# How deep can a hydrophobic post array be immersed?

## The problem

A flat silicon plate carries vertical cylindrical posts with a hydrophobic coating. It lies horizontally in an immersion tank, posts facing up. The liquid starts in the Cassie state: it covers the post tops and hangs between their upper rims, with gas below. A vent keeps this gas at the pressure of the air above the tank.

**Geometry and load**

- post diameter $d$: 200 nm
- pitch $P$ of the square array: 2000 nm
- post height $H$: 1000 nm
- gravitational acceleration $g$: 9.81 m/s²
- two working depths, measured from the free surface to the post tops: 30 cm and 50 cm

**Assumed parameters of the model liquid and coating**

- surface tension $\gamma$: 0.07 N/m
- density $\rho$: 1000 kg/m³
- advancing contact angle $\theta$ on the post walls, measured through the liquid: 110°

**Find**

1. the breakthrough pressure and the corresponding depth;
2. whether the suspended state survives at each working depth;
3. whether the sagging meniscus touches the floor before it depins;
4. the pitch at which breakthrough occurs exactly at the greater working depth, with $d$ unchanged.

**Premises.** The liquid is at rest. The excess pressure $\Delta p$ (liquid minus gas) is uniform over a meniscus and equals its value at the post tops. Each square cell is replaced by a circular cell of equal area with the post at its centre, so the contact angle is the same all round the rim. The rims are sharp and the walls are smooth.

## Step 1: Balance the forces

The solid area fraction is

$$f=\frac{\pi d^2}{4P^2}.$$

The meniscus spans the open area $P^2(1-f)$ of one cell. The excess pressure pushes it down with the force $\Delta p\,P^2(1-f)$.

**Pause and predict:** which boundary of the meniscus can hold it up, the outer edge of the cell or the post rim?

At the outer edge the meniscus is horizontal by symmetry, so surface tension has no vertical component there. The rim, of length $\pi d$, carries the whole load. Let $\psi$ be the angle by which the meniscus slopes downward away from the post. Then

$$\Delta p\,P^2(1-f)=\pi d\,\gamma\sin\psi .$$

Measured through the liquid from the vertical wall, the angle at the rim is $\theta_e=\pi/2+\psi$. Hence $\sin\psi=-\cos\theta_e$. Using $\pi d/P^2=4f/d$,

$$\Delta p=-\frac{4\gamma f\cos\theta_e}{d(1-f)} .$$

## Step 2: Find the limit

**Pause and predict:** the plate is lowered further. What changes first, the position of the contact line or its angle?

The angle changes first. The line stays pinned at the rim while $\theta_e<\theta$, and $\theta_e$ grows with the load. When $\theta_e$ reaches $\theta$, the line can advance down the wall. The breakthrough pressure is therefore

$$\boxed{\Delta p^*=-\frac{4\gamma f\cos\theta}{d(1-f)}},\qquad \theta>\frac{\pi}{2}.$$

The cosine is negative, so $\Delta p^*$ is positive.

Above this pressure the meniscus cannot settle lower on the posts. On a vertical wall the greatest upward pull, $-\pi d\gamma\cos\theta$, is the same at every height. The load exceeds it all the way down, so the slide continues until the liquid meets the floor.

## Step 3: Put in the numbers

The area fraction is $f$ = 0.00785. It helps to group the factors that do not depend on pitch:

$$K=-\frac{4\gamma\cos\theta}{d},\qquad \Delta p^*=\frac{Kf}{1-f}.$$

With units,

$K$ = −4 × (0.07 N/m) × (−0.342) / (2.00 × 10⁻⁷ m) = 479 kPa,

$\Delta p^*$ = (479 kPa) × 0.00785 / 0.992 = **3.79 kPa**.

Because the gas and the free surface share the same air pressure, the excess pressure at depth $h$ is $\rho gh$. The breakthrough depth is

$$h^*=\frac{\Delta p^*}{\rho g},$$

$h^*$ = (3790 Pa) / [(1000 kg/m³) × (9.81 m/s²)] = **38.6 cm**.

**Pause and predict:** what happens at the two working depths?

| Depth | Excess pressure | Result |
|---|---|---|
| 30 cm | 2.94 kPa | below $\Delta p^*$: pinned |
| 50 cm | 4.91 kPa | above $\Delta p^*$: slides down |

At the smaller depth, the force balance gives the rim angle:

$$\cos\theta_e=-\frac{\rho gh\,d(1-f)}{4\gamma f},$$

so $\theta_e$ = 105.4°, which is below the advancing angle of 110°.

## Step 4: Check the floor

The depinning limit applies if the lowest point of the meniscus is still above the floor. That point lies at the outer edge of the circular cell, whose radius is $R_c=P/\sqrt{\pi}$.

**Pause and predict:** how can the force balance of Step 1 give the slope at any radius $r$, rather than at the rim alone?

Apply it to the part of the meniscus between $r$ and $R_c$:

$$\Delta p\,\pi(R_c^2-r^2)=2\pi r\gamma\sin\psi(r)
\quad\Rightarrow\quad
\sin\psi(r)=\frac{\Delta p}{2\gamma}\left(\frac{R_c^2}{r}-r\right).$$

The slope is steepest at the post. At breakthrough $\cos\psi=\sin\theta$ there, and $\cos\psi$ is larger farther out. So $\tan\psi\le\sin\psi/\sin\theta$, and the sag $\delta$ obeys

$$\delta=\int_{d/2}^{R_c}\tan\psi\,dr\le\frac{1}{\sin\theta}\int_{d/2}^{R_c}\sin\psi\,dr .$$

Insert $\Delta p^*$ and use $R_c^2=d^2/(4f)$. The integral gives

$$\delta\le\delta_{\max}=-\frac{d}{4}\cot\theta\left[\frac{\ln(1/f)}{1-f}-1\right].$$

Here $\delta_{\max}$ = 70.7 nm, less than the post height of 1000 nm. At lower pressure $\sin\psi(r)$ is smaller at every radius, so the sag is smaller too. The meniscus depins before it touches the floor.

The same height also checks the premise of uniform pressure. Over the full post height the hydrostatic pressure changes by $\rho gH$ = 0.00981 Pa, a fraction 2.59 × 10⁻⁶ of $\Delta p^*$.

## Step 5: Redesign the pitch

**Pause and predict:** to withstand the greater depth with the same posts, should they stand closer together or farther apart?

Set $\Delta p^*$ equal to the load $p=\rho gh$ and solve for the area fraction:

$$p(1-f)=Kf\quad\Rightarrow\quad f_p=\frac{p}{K+p},\qquad P_p=d\sqrt{\frac{\pi}{4f_p}} .$$

For $p$ = 4.91 kPa,

$f_p$ = (4.91 kPa) / (479 kPa + 4.91 kPa) = 0.0101,

$P_p$ = (200 nm) × √[π / (4 × 0.0101)] = **1760 nm**.

The posts must stand closer together. This pitch lies exactly at the limit. A smaller pitch, with the posts still separate, raises $f$ and puts $\Delta p^*$ above the load.

The plot below shows the breakthrough depth $h^*$ against the pitch, with the post diameter held at 200 nm, the surface tension at 0.07 N/m, the density at 1000 kg/m³ and the advancing angle at 110°. The curve falls as the posts move apart and meets the greater working depth at $P_p$. At the original pitch of 2000 nm it lies between the two working depths.

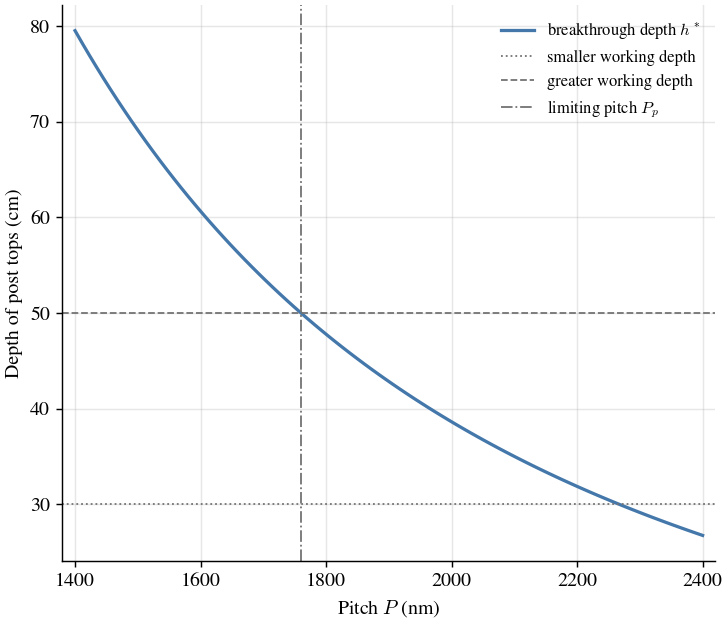

The floor remains clear: at $P_p$ the sag bound is 66.2 nm. For the same load, a smaller pitch reduces $R_c$, which lowers both the slope at each radius and the distance over which the meniscus descends.

## Answers

1. Breakthrough occurs at 3.79 kPa, or a depth of 38.6 cm.
2. The suspended state survives at 30 cm and fails at 50 cm.
3. The meniscus depins before it touches the floor.
4. The limiting pitch for 50 cm is 1760 nm; the pitch must be smaller to leave a margin.

These values belong to the model liquid and coating with the assumed parameters.